\section{Effective charge-transition level of a bistable oxide trap}

A switching oxide trap exchanges electrons with the channel of a transistor. In each charge state its atoms can take more than one arrangement, called a conformer. The six problems below reduce these conformers to one effective level, find how long the trap needs to follow that level, and apply both results to a model trap at 77~K.

\textbf{Conventions.} The positive trap has one electron fewer than the neutral trap. The Fermi level $E_F$ of the electron reservoir is measured upward from a reference level that is fixed to the electrostatic potential at the trap. A change of gate bias therefore enters as a change of $E_F$. The symbol $k$ is the Boltzmann constant and $T$ the temperature.

\textbf{Premises.} The trap has two charge states, neutral and positive. Conformer $i$ of the neutral trap consists of $g_{0i}$ states of energy $E_{0i}$, and conformer $j$ of the positive trap of $g_{pj}$ states of energy $E_{pj}$. The degeneracies $g$ count spin states and equivalent orientations. The energies do not depend on temperature, and $E_{pj}$ is the value at $E_F=0$.

\subsection*{Problem 1: One conformer in each charge state}

A trap has one neutral conformer ($E_0$, $g_0$) and one positive conformer ($E_p$, $g_p$). It is in equilibrium with a reservoir of temperature $T$ and Fermi level $E_F$. At which $E_F$ are the two charge states equally probable?

\textbf{Solution.} A state with $n$ electrons and energy $\mathcal{E}$ has the grand-canonical weight $\exp[-(\mathcal{E}-nE_F)/kT]$. Let the neutral trap hold $N$ electrons and the positive trap $N-1$. The factor $\exp(NE_F/kT)$ is common to all states and cancels in every probability. What remains, summed over the states of each conformer, is
\begin{equation}
w_0=g_0\,e^{-E_0/kT},\qquad w_p=g_p\,e^{-(E_p+E_F)/kT}.
\end{equation}
The term $+E_F$ is the energy of the removed electron, which now sits in the reservoir. Raising $E_F$ thus makes the positive state less probable.

Equal probability means $w_0=w_p$. Taking the logarithm and solving for $E_F$ gives the level of this pair of conformers,
\begin{equation}
\varepsilon=E_0-E_p+kT\ln\frac{g_p}{g_0}.
\end{equation}
The energy difference alone gives the level when $g_p=g_0$. If the positive state has more states than the neutral one, the level lies higher by $kT\ln(g_p/g_0)$.

\subsection*{Problem 2: Several conformers and the effective level}

Now let each charge state have any finite number of conformers, all in equilibrium with each other and with the reservoir. Find the Fermi level $E_{\mathrm{eff}}$ at which the total neutral and the total positive occupancy are equal. Then find the positive occupancy at any other $E_F$.

\textbf{Solution.} The probability of a charge state is the sum over its conformers. Define the two sums
\begin{equation}
Z_0=\sum_i g_{0i}\,e^{-E_{0i}/kT},\qquad Z_p=\sum_j g_{pj}\,e^{-E_{pj}/kT}.
\end{equation}
The factor $e^{-E_F/kT}$ is the same for every positive conformer, so it can be taken out of the sum. The ratio of the total occupancies is
\begin{equation}
\frac{P_+}{P_0}=\frac{Z_p}{Z_0}\,e^{-E_F/kT}.
\end{equation}
Setting this ratio to 1 gives $e^{E_{\mathrm{eff}}/kT}=Z_p/Z_0$, or
\begin{equation}
E_{\mathrm{eff}}=-kT\ln\sum_i g_{0i}\,e^{-E_{0i}/kT}+kT\ln\sum_j g_{pj}\,e^{-E_{pj}/kT}.
\end{equation}
With the free energies $F_0=-kT\ln Z_0$ and $F_p=-kT\ln Z_p$ this reads $E_{\mathrm{eff}}=F_0-F_p$. It has the form of an ordinary charge-transition level, with free energies in place of energies.

Inserting $Z_p/Z_0=e^{E_{\mathrm{eff}}/kT}$ into the occupancy ratio and using $P_0+P_+=1$ yields
\begin{equation}
P_+=\frac{1}{1+e^{(E_F-E_{\mathrm{eff}})/kT}}.
\end{equation}
In equilibrium, the total charge of the trap at a given temperature therefore depends on its conformers through the single number $E_{\mathrm{eff}}$. An additional positive conformer increases $Z_p$ and raises this level. An additional neutral conformer increases $Z_0$ and lowers it.

\subsection*{Problem 3: Position between the pair levels}

A bistable trap has conformers $a$ and $b$, and each exists in both charge states. By Problem 1 each conformer on its own has the level
\begin{equation}
\varepsilon_i=E_{0i}-E_{pi}+kT\ln\frac{g_{pi}}{g_{0i}},\qquad i=a,b.
\end{equation}
Show that $E_{\mathrm{eff}}$ lies between $\varepsilon_a$ and $\varepsilon_b$ when these differ.

\textbf{Solution.} The definition of $\varepsilon_i$ can be rearranged to
\begin{equation}
g_{pi}\,e^{-E_{pi}/kT}=g_{0i}\,e^{-E_{0i}/kT}\,e^{\varepsilon_i/kT}.
\end{equation}
Sum over $i$ and divide by $Z_0$. With the share $f_i=g_{0i}e^{-E_{0i}/kT}/Z_0$ of conformer $i$ within the neutral state,
\begin{equation}
e^{E_{\mathrm{eff}}/kT}=f_a\,e^{\varepsilon_a/kT}+f_b\,e^{\varepsilon_b/kT},\qquad f_a+f_b=1.
\end{equation}
Both shares are positive, so the right-hand side is a weighted mean and lies between its two exponentials. The logarithm is an increasing function, hence $E_{\mathrm{eff}}$ lies between $\varepsilon_a$ and $\varepsilon_b$.

\subsection*{Problem 4: Dependence on temperature}

Find $dE_{\mathrm{eff}}/dT$ and the form that $E_{\mathrm{eff}}$ approaches at low temperature.

\textbf{Solution.} Let $U_0$ and $U_p$ be the mean conformer energies within each charge state, for example $U_0=\sum_i g_{0i}E_{0i}e^{-E_{0i}/kT}/Z_0$. For either sum, $d\ln Z/dT=U/(kT^2)$, so that
\begin{equation}
\frac{d}{dT}\left(kT\ln Z\right)=k\ln Z+\frac{U}{T}.
\end{equation}
The right-hand side is the entropy of the conformers in that charge state. Subtracting the neutral from the positive expression gives
\begin{equation}
\frac{dE_{\mathrm{eff}}}{dT}=\frac{E_{\mathrm{eff}}-(U_0-U_p)}{T}.
\end{equation}
The level rises with temperature when the positive state has the larger entropy.

For the low-temperature form, take the lowest energy in each charge state out of its sum. Mark these energies and their total degeneracies with a star:
\begin{equation}
E_{\mathrm{eff}}=E_0^*-E_p^*+kT\ln\frac{g_p^*}{g_0^*}+kT\ln\frac{1+\rho_p}{1+\rho_0}.
\end{equation}
Here $\rho_0$ and $\rho_p$ collect the higher conformers. Each of their terms contains a factor $e^{-\Delta/kT}$ with a positive energy gap $\Delta$, so both vanish as $T\to0$. The level then approaches a straight line in $T$, which starts at $E_0^*-E_p^*$ and has the slope $k\ln(g_p^*/g_0^*)$.

\subsection*{Problem 5: Time needed to reach the effective level}

The effective level requires equilibrium between the conformers. Suppose that charge exchange within each conformer is much faster than the change between $a$ and $b$. The change $a\to b$ has the rate $k_0$ in the neutral and $k_p$ in the positive state. Find the relaxation time $\tau$ of the conformers at fixed $E_F$, and the positive occupancy as a function of time.

\textbf{Solution.} Let $w_{0i}$ and $w_{pi}$ be the weights of Problem 1 for conformer $i$, and $W_i=w_{0i}+w_{pi}$. Fast exchange keeps the charge within conformer $i$ in equilibrium, so its positive share is
\begin{equation}
q_i=\frac{w_{pi}}{W_i}=\frac{1}{1+e^{(E_F-\varepsilon_i)/kT}}.
\end{equation}
The rate from $a$ to $b$, averaged over the charge, is
\begin{equation}
K_{ab}=(1-q_a)k_0+q_ak_p=\frac{J}{W_a},\qquad J=k_0w_{0a}+k_pw_{pa}.
\end{equation}
Detailed balance fixes the reverse rates as $k_0w_{0a}/w_{0b}$ and $k_pw_{pa}/w_{pb}$. Averaging them over the charge of conformer $b$ gives $K_{ba}=J/W_b$, with the same $J$.

The probability $P_a$ of conformer $a$ obeys $dP_a/dt=-K_{ab}P_a+K_{ba}(1-P_a)$. Its solution is
\begin{equation}
P_a(t)=P_a^\infty+\left[P_a(0)-P_a^\infty\right]e^{-t/\tau},\qquad P_a^\infty=\frac{W_a}{W_a+W_b},
\end{equation}
\begin{equation}
\frac{1}{\tau}=K_{ab}+K_{ba}=J\left(\frac{1}{W_a}+\frac{1}{W_b}\right).
\end{equation}
The positive occupancy follows as
\begin{equation}
P_+(t)=P_a(t)\,q_a+\left[1-P_a(t)\right]q_b.
\end{equation}
For $t\gg\tau$ it becomes $(w_{pa}+w_{pb})/(W_a+W_b)$, which is the equilibrium occupancy of Problem 2. For $t\ll\tau$ the conformers keep their initial probabilities, and each responds with its own level $\varepsilon_i$.

\subsection*{Problem 6: A switching oxide trap at 77 K}

A model trap has the assumed energies and degeneracies below. They describe no particular oxide. The neutral conformers are spin singlets and the positive ones spin doublets. Positive conformer $b$ also has two equivalent orientations.

\begin{center}
\begin{tabular}{lcccc}
Conformer & $E_{0i}$ (eV) & $g_{0i}$ & $E_{pi}$ (eV) & $g_{pi}$\\
\hline
$a$ & 1.20 & 1 & 0.70 & 2\\
$b$ & 1.22 & 1 & 0.69 & 4
\end{tabular}
\end{center}

(a) Find the effective level at 77~K and at 300~K. (b) Which occupancy results at 77~K if $E_F$ is set to the difference of the lowest energies, $E_{0a}-E_{pb}$? (c) The trap is in equilibrium at $E_F=E_{\mathrm{eff}}$ and 77~K when a gate step raises $E_F$ by 10~meV. Find the positive occupancy 1~ms, 100~ms and 10~s later, and the level that each reading would suggest.

\textbf{Solution (a).} At 77~K the thermal energy is $kT=6.64$~meV. The pair levels of Problem 3 are
\begin{equation}
\varepsilon_a=504.6\ \mathrm{meV},\qquad \varepsilon_b=539.2\ \mathrm{meV}.
\end{equation}
The sums over both conformers in each charge state give
\begin{equation}
E_{\mathrm{eff}}(77\ \mathrm{K})=519.6\ \mathrm{meV},
\end{equation}
which lies between the pair levels, as it must. The slope from Problem 4 is 0.125~meV/K at this temperature. Evaluating the full formula at 300~K gives 543.6~meV. The level of this model trap is thus 24.0~meV lower at 77~K than at 300~K, although none of its energies has changed.

The effective level is compared with the pair levels $\varepsilon_a$ and $\varepsilon_b$ in the plot against temperature, with the energies and degeneracies of the table held fixed. All three levels rise with temperature, and $E_{\mathrm{eff}}$ stays between the other two over the whole range shown.

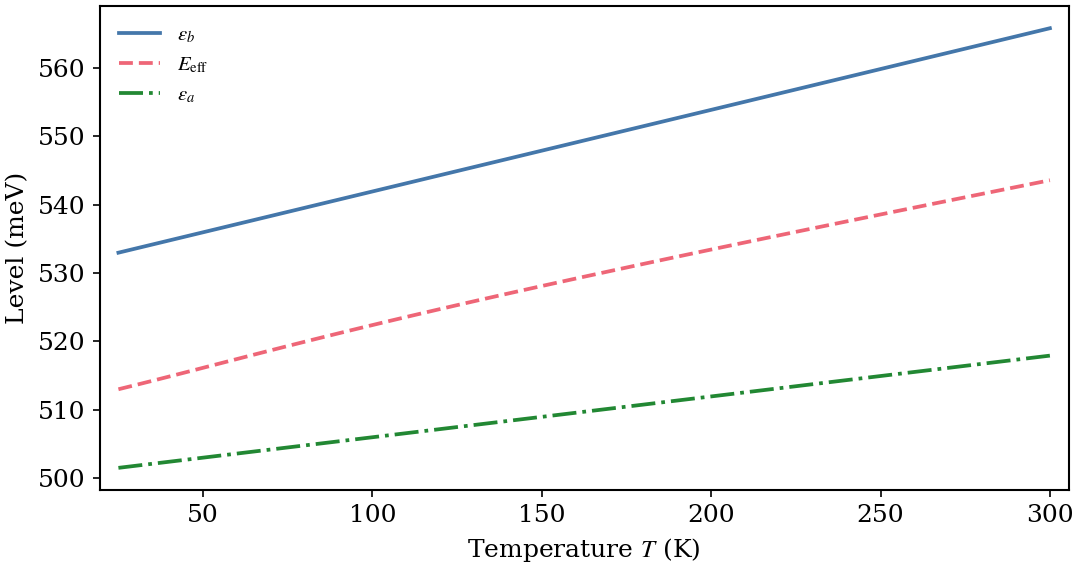

\textbf{Solution (b).} The lowest energies differ by $E_{0a}-E_{pb}=510.0$~meV. This value omits the degeneracies and the higher conformers, and lies 9.6~meV below the effective level. With $E_F$ at this value, the occupancy formula of Problem 2 gives
\begin{equation}
P_+=\frac{1}{1+e^{(E_{0a}-E_{pb}-E_{\mathrm{eff}})/kT}}=0.809
\end{equation}
instead of one half. The degeneracies account for most of the difference: $kT\ln(g_{pb}/g_{0a})$ is 9.2~meV.

\textbf{Solution (c).} For the conformer rates take $k_0=\nu e^{-B_0/kT}$ and $k_p=\nu e^{-B_p/kT}$. The attempt frequency $\nu$ is assumed to be 10¹³~s$^{-1}$, and the barriers seen from conformer $a$ are assumed to be $B_0=200$~meV and $B_p=180$~meV. This gives $k_0=0.812$~s$^{-1}$ and $k_p=16.5$~s$^{-1}$. At the Fermi level after the step, the relaxation time of Problem 5 is
\begin{equation}
\tau=0.172\ \mathrm{s}.
\end{equation}

The premise of fast charge exchange can be tested within the model. Let conformer $i$ lose an electron at the rate $r\sqrt{w_{pi}/w_{0i}}$ and capture one at the rate $r\sqrt{w_{0i}/w_{pi}}$. These rates obey detailed balance, and $r$ is assumed to be 10⁶~s$^{-1}$. Since $x+1/x\ge2$ for positive $x$, the two rates add up to at least $2r$. Charge exchange within a conformer therefore has a time constant of at most $1/(2r)=0.500$~$\mu$s, far below 1~ms. The rate equations for all four states have a slowest decay time of 0.172~s, in agreement with $\tau$.

Before the step, conformer $a$ has the probability $P_a(0)=0.526$. After the step, the positive shares within the conformers are $q_a=0.0227$ and $q_b=0.810$. The formula for $P_+(t)$ then gives the occupancies in the table. The last column is the level obtained by solving the equilibrium formula of Problem 2 for its level,
\begin{equation}
E_{\mathrm{app}}=E_F+kT\ln\frac{P_+(t)}{1-P_+(t)}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Time after step & $P_+$ & $E_{\mathrm{app}}$ (meV)\\
\hline
1 ms & 0.394 & 526.7\\
100 ms & 0.301 & 524.0\\
10 s & 0.181 & 519.6
\end{tabular}
\end{center}

At 1~ms the charge has adjusted within each conformer, while the conformers still have nearly their old probabilities. The apparent level is then 7.2~meV too high. At 10~s more than 50 relaxation times have passed, and the reading returns the effective level. For this model trap at 77~K, $E_{\mathrm{eff}}$ therefore describes bias phases much longer than $\tau$. For phases much shorter than $\tau$, but long enough for charge exchange, the trap has to be described by $\varepsilon_a$ and $\varepsilon_b$ with fixed conformer probabilities.